# Kellermann's Coulomb coefficients by Ewald's method, and the oxygen sites of SrTiO₃

**Question.** For a lattice of point ions, the Coulomb part of the dynamical matrix contains the sums

$$C_{ab}(\mathbf q;kk')=-\sum_{l}{}'\left[\partial_a\partial_b\frac1r\right]_{\mathbf r=\mathbf R_l+\mathbf d}e^{i\mathbf q\cdot\mathbf r},\qquad \mathbf d=\mathbf r_{k'}-\mathbf r_k .$$

The terms fall off as $r^{-3}$, so the sum does not converge absolutely. How does Ewald's transformation turn it into two fast sums, and where does the extra term for $k=k'$ come from? I also want the limit $\mathbf q\to0$. My notes give $(4\pi/v)(q_aq_b/q^2-\delta_{ab}/3)$ for cubic sites, but the oxygen sites in cubic SrTiO₃ are not cubic. What replaces it there?

---

**Answer.**

## Premises and conventions

- The lattice vectors are $\mathbf R_l$, the cell volume is $v$, and the basis positions are $\mathbf r_k$. The reciprocal vectors $\mathbf G$ satisfy $e^{i\mathbf G\cdot\mathbf R_l}=1$.
- The ions are rigid point charges $Z_ke$ with unretarded Coulomb interaction. Displacements are treated in the harmonic approximation and have the form $u_a(lk)=U_a(k)\,e^{i\mathbf q\cdot(\mathbf R_l+\mathbf r_k)}$.
- The wavevector $\mathbf q$ is not a reciprocal lattice vector. The point $\mathbf q=0$ is reached as a limit.
- The prime omits $\mathbf r=0$, which occurs for $k=k'$ and for no other pair.
- The sum is defined by inserting a factor $e^{-sr^2}$ and letting $s\to0^+$ after summation.

The pair energy is $Z_kZ_{k'}e^2/(4\pi\varepsilon_0 r)$. It depends on the difference of the two displacements, so its mixed second derivative is $-Z_kZ_{k'}\frac{e^2}{4\pi\varepsilon_0}\partial_a\partial_b(1/r)$. The force on ion $k$ due to displacements of the other ions therefore has the amplitude

$$F_a(k)=-\frac{e^2}{4\pi\varepsilon_0}\sum_{k'b}Z_kZ_{k'}\,C_{ab}(\mathbf q;kk')\,U_b(k').\tag{1}$$

## Step 1: split the potential

For any $\eta>0$,

$$\frac1r=\frac{\operatorname{erfc}(\eta r)}r+\varphi(r),\qquad \varphi(r)=\frac{\operatorname{erf}(\eta r)}r=\frac2{\sqrt\pi}\int_0^\eta e^{-r^2t^2}dt.\tag{2}$$

The first part decays like a Gaussian, so its sum converges absolutely and the factor $e^{-sr^2}$ can be dropped there. The second part is smooth at $r=0$, so its sum can be taken in reciprocal space.

## Step 2: the short-range part

Put $\mathbf x=\eta\mathbf r$. Then $\operatorname{erfc}(\eta r)/r=\eta\,h(x)$ with $h(x)=\operatorname{erfc}(x)/x$, and two derivatives with respect to $\mathbf r$ give another $\eta^2$. The short-range contribution is

$$-\eta^3\sum_l{}'H_{ab}(\eta\mathbf r)\,e^{i\mathbf q\cdot\mathbf r},\qquad H_{ab}(\mathbf x)=\partial_a\partial_b\frac{\operatorname{erfc}(x)}x .\tag{3}$$

For a radial function,

$$\partial_a\partial_bh=\frac{x_ax_b}{x^2}\left(h''-\frac{h'}x\right)+\delta_{ab}\frac{h'}x .$$

Here

$$h'=-\frac{\operatorname{erfc}x}{x^2}-\frac{2e^{-x^2}}{\sqrt\pi\,x},\qquad h''=\frac{2\operatorname{erfc}x}{x^3}+\frac4{\sqrt\pi}\left(1+\frac1{x^2}\right)e^{-x^2},$$

and hence

$$H_{ab}=\frac{x_ax_b}{x^2}\left[\frac{3\operatorname{erfc}x}{x^3}+\frac2{\sqrt\pi}\left(\frac3{x^2}+2\right)e^{-x^2}\right]-\delta_{ab}\left[\frac{\operatorname{erfc}x}{x^3}+\frac{2e^{-x^2}}{\sqrt\pi\,x^2}\right].\tag{4}$$

## Step 3: Fourier transform of the smooth part

I use $f(\mathbf r)=\int\frac{d^3K}{(2\pi)^3}\hat f(\mathbf K)e^{i\mathbf K\cdot\mathbf r}$. The Gaussian $e^{-r^2t^2}$ has the transform $(\pi^{3/2}/t^3)\,e^{-K^2/4t^2}$. Integrating over $t$ as in (2), with $u=1/t^2$, gives

$$\hat\varphi(\mathbf K)=2\pi\int_0^\eta\frac{e^{-K^2/4t^2}}{t^3}dt=\pi\int_{1/\eta^2}^\infty e^{-K^2u/4}du=\frac{4\pi}{K^2}e^{-K^2/4\eta^2}.\tag{5}$$

This function is positive and integrable in three dimensions, which justifies the exchange of integrals. The function to be summed is $f_{ab}=-\partial_a\partial_b\varphi$. Each derivative brings a factor $iK$, so

$$\hat f_{ab}(\mathbf K)=4\pi\frac{K_aK_b}{K^2}e^{-K^2/4\eta^2}.\tag{6}$$

It is even in $\mathbf K$, and it is continuous except at $\mathbf K=0$.

## Step 4: Poisson summation

Let $f^s=e^{-sr^2}f_{ab}$, and first sum over all $l$, including $\mathbf r=0$ if it occurs. The sum $\sum_lf^s(\mathbf R_l+\mathbf d)\,e^{i\mathbf q\cdot(\mathbf R_l+\mathbf d)}$ is periodic in $\mathbf d$. Its Fourier coefficient at $\mathbf G$ is

$$\frac1v\int d^3r\,f^s(\mathbf r)\,e^{i(\mathbf q-\mathbf G)\cdot\mathbf r}=\frac1v\hat f^s(\mathbf G-\mathbf q).$$

Replacing $\mathbf G$ by $-\mathbf G$ and using evenness,

$$\sum_lf^s(\mathbf R_l+\mathbf d)\,e^{i\mathbf q\cdot(\mathbf R_l+\mathbf d)}=\frac1v\sum_{\mathbf G}\hat f^s(\mathbf q+\mathbf G)\,e^{-i\mathbf G\cdot\mathbf d}.\tag{7}$$

Now let $s\to0^+$. The transform $\hat f^s$ is $\hat f_{ab}$ convolved with the normalised Gaussian $(4\pi s)^{-3/2}e^{-p^2/4s}$. Since $\mathbf q+\mathbf G\neq0$, every evaluation point is a point of continuity, and $\hat f^s(\mathbf q+\mathbf G)\to\hat f_{ab}(\mathbf q+\mathbf G)$. Since $|\hat f_{ab}|\le4\pi e^{-K^2/4\eta^2}$, the convolution obeys $|\hat f^s|\le4\pi e^{-K^2/8\eta^2}$ for $s\le\eta^2$. This bound is summable over $\mathbf G$, so the limit may be taken term by term.

## Step 5: remove the self term

For $k=k'$, the sum (7) contains $\mathbf r=0$, which the definition of $C_{ab}$ excludes. From (2), with $\partial_a\partial_be^{-r^2t^2}=-2t^2\delta_{ab}$ at the origin,

$$f_{ab}(0)=\frac2{\sqrt\pi}\int_0^\eta2t^2dt\;\delta_{ab}=\frac{4\eta^3}{3\sqrt\pi}\delta_{ab}.\tag{8}$$

This must be subtracted.

## Result

$$\boxed{\begin{aligned}C_{ab}(\mathbf q;kk')={}&\frac{4\pi}v\sum_{\mathbf G}\frac{(q+G)_a(q+G)_b}{|\mathbf q+\mathbf G|^2}\,e^{-|\mathbf q+\mathbf G|^2/4\eta^2}\,e^{-i\mathbf G\cdot(\mathbf r_{k'}-\mathbf r_k)}\\&-\eta^3\sum_l{}'H_{ab}(\eta\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}-\delta_{kk'}\delta_{ab}\frac{4\eta^3}{3\sqrt\pi}\end{aligned}}\tag{9}$$

The definition of $C_{ab}$ contains no $\eta$, and (9) equals it for every $\eta>0$. The three terms together are therefore independent of $\eta$.

Step 5, the removal of the self term, is illustrated here for like ions on a simple cubic lattice of constant $a$: the three terms of (9) for $vC_{zz}$ and their total are plotted against $\eta a$, in the limit $\mathbf q\to0$ with $\mathbf q\perp z$. As $\eta$ grows, the short-range sum fades and the reciprocal sum rises. The subtracted self term compensates both changes, and the total stays at −4.19.

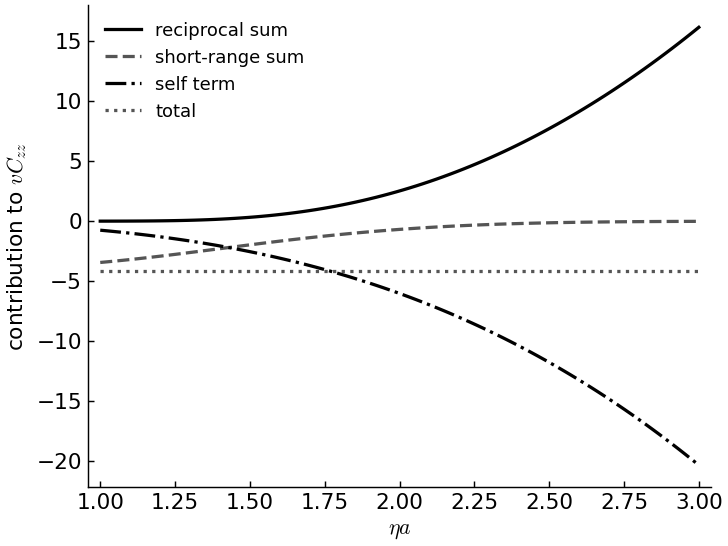

## The limit q → 0

The term $\mathbf G=0$ tends to $(4\pi/v)\,\hat q_a\hat q_b$, with $\hat{\mathbf q}=\mathbf q/q$, and depends on the direction of approach. All other terms are continuous at $\mathbf q=0$ and are dominated there by summable Gaussians. Their sum thus has a direction-independent limit $N_{ab}$, which is real and symmetric.

The trace of $N_{ab}$ follows from the definition. Since $\nabla^2(1/r)=0$ for $r\ne0$, every term of $\sum_aC_{aa}$ vanishes, with or without the convergence factor. Hence $4\pi/v+\sum_aN_{aa}=0$, and one can write

$$C_{ab}\to\frac{4\pi}v\left(\hat q_a\hat q_b-\frac{\delta_{ab}}3+A_{ab}\right),\qquad\sum_aA_{aa}=0.\tag{10}$$

The tensor $A_{ab}$ has the symmetry of the point set $\{\mathbf R_l+\mathbf d\}$ about the origin, that is, of sublattice $k'$ seen from ion $k$.

- **Cubic symmetry:** $A_{ab}$ is a multiple of $\delta_{ab}$ with zero trace, so $A_{ab}=0$. This is the formula in your notes.
- **A fourfold axis along $z$:** $A=\alpha\,\mathrm{diag}(-\tfrac12,-\tfrac12,1)$, with one number $\alpha$ that (9) supplies.

So the condition concerns the pair of sublattices, not one site alone.

## Numbers for cubic SrTiO₃

Put Sr at $(0,0,0)$, Ti at $(\tfrac12,\tfrac12,\tfrac12)$, and O$_x$, O$_y$, O$_z$ at $(0,\tfrac12,\tfrac12)$, $(\tfrac12,0,\tfrac12)$, $(\tfrac12,\tfrac12,0)$, in units of $a$. Up to lattice vectors and a permutation of axes, four separations $\mathbf d$ occur:

- $\mathbf d=0$ (like ions) and $\mathbf d=(\tfrac12,\tfrac12,\tfrac12)a$ (Sr–Ti) are cubic.
- $\mathbf d=(0,0,\tfrac12)a$ (Ti–O$_z$) and $\mathbf d=(\tfrac12,\tfrac12,0)a$ (Sr–O$_z$ and O$_x$–O$_y$) have a fourfold axis along $z$.

The lattice constant is $a=$ 3.905 Å (room temperature, listed by Yubo Zhang 2017), and $v=a^3=$ 59.5 Å³. For Ti–O$_z$ and $\mathbf q\perp z$, equation (9) gives $vC_{zz}=$ −34.2708 with $\eta a=$ 1.5, and −34.2708 with $\eta a=$ 2.5.

The table lists $\kappa_{zz}=e^2C_{zz}/(4\pi\varepsilon_0)$ in eV/Å² for $\mathbf q\to0$. By (1), this is the Coulomb force constant per unit of $Z_kZ_{k'}$, so no values of the ionic charges are needed.

| Pair | $\alpha$ | $\kappa_{zz}$, $\mathbf q\perp z$ | $\kappa_{zz}$, $\mathbf q\parallel z$ |
|---|---|---|---|
| like ions, Sr–Ti | 0 | −1.01 | 2.03 |
| Ti–O$_z$ | −2.39 | −8.29 | −5.25 |
| Sr–O$_z$, O$_x$–O$_y$ | 0.690 | 1.08 | 4.12 |

For $\mathbf q\perp z$, the Ti–O$_z$ coefficient is 8.18 times the cubic-site value, while the Sr–O$_z$ coefficient has the opposite sign to that value.

With $Z_{\rm Ti}>0>Z_{\rm O}$, the product $Z_{\rm Ti}Z_{\rm O}\kappa_{zz}$ for Ti–O$_z$ is positive. By (1), a displacement of the O$_z$ sublattice along $+z$ then exerts a Coulomb force along $-z$ on Ti. For $\mathbf q\perp z$, this force is 8.18 times as large as the cubic-site formula would give for the same charges and displacement.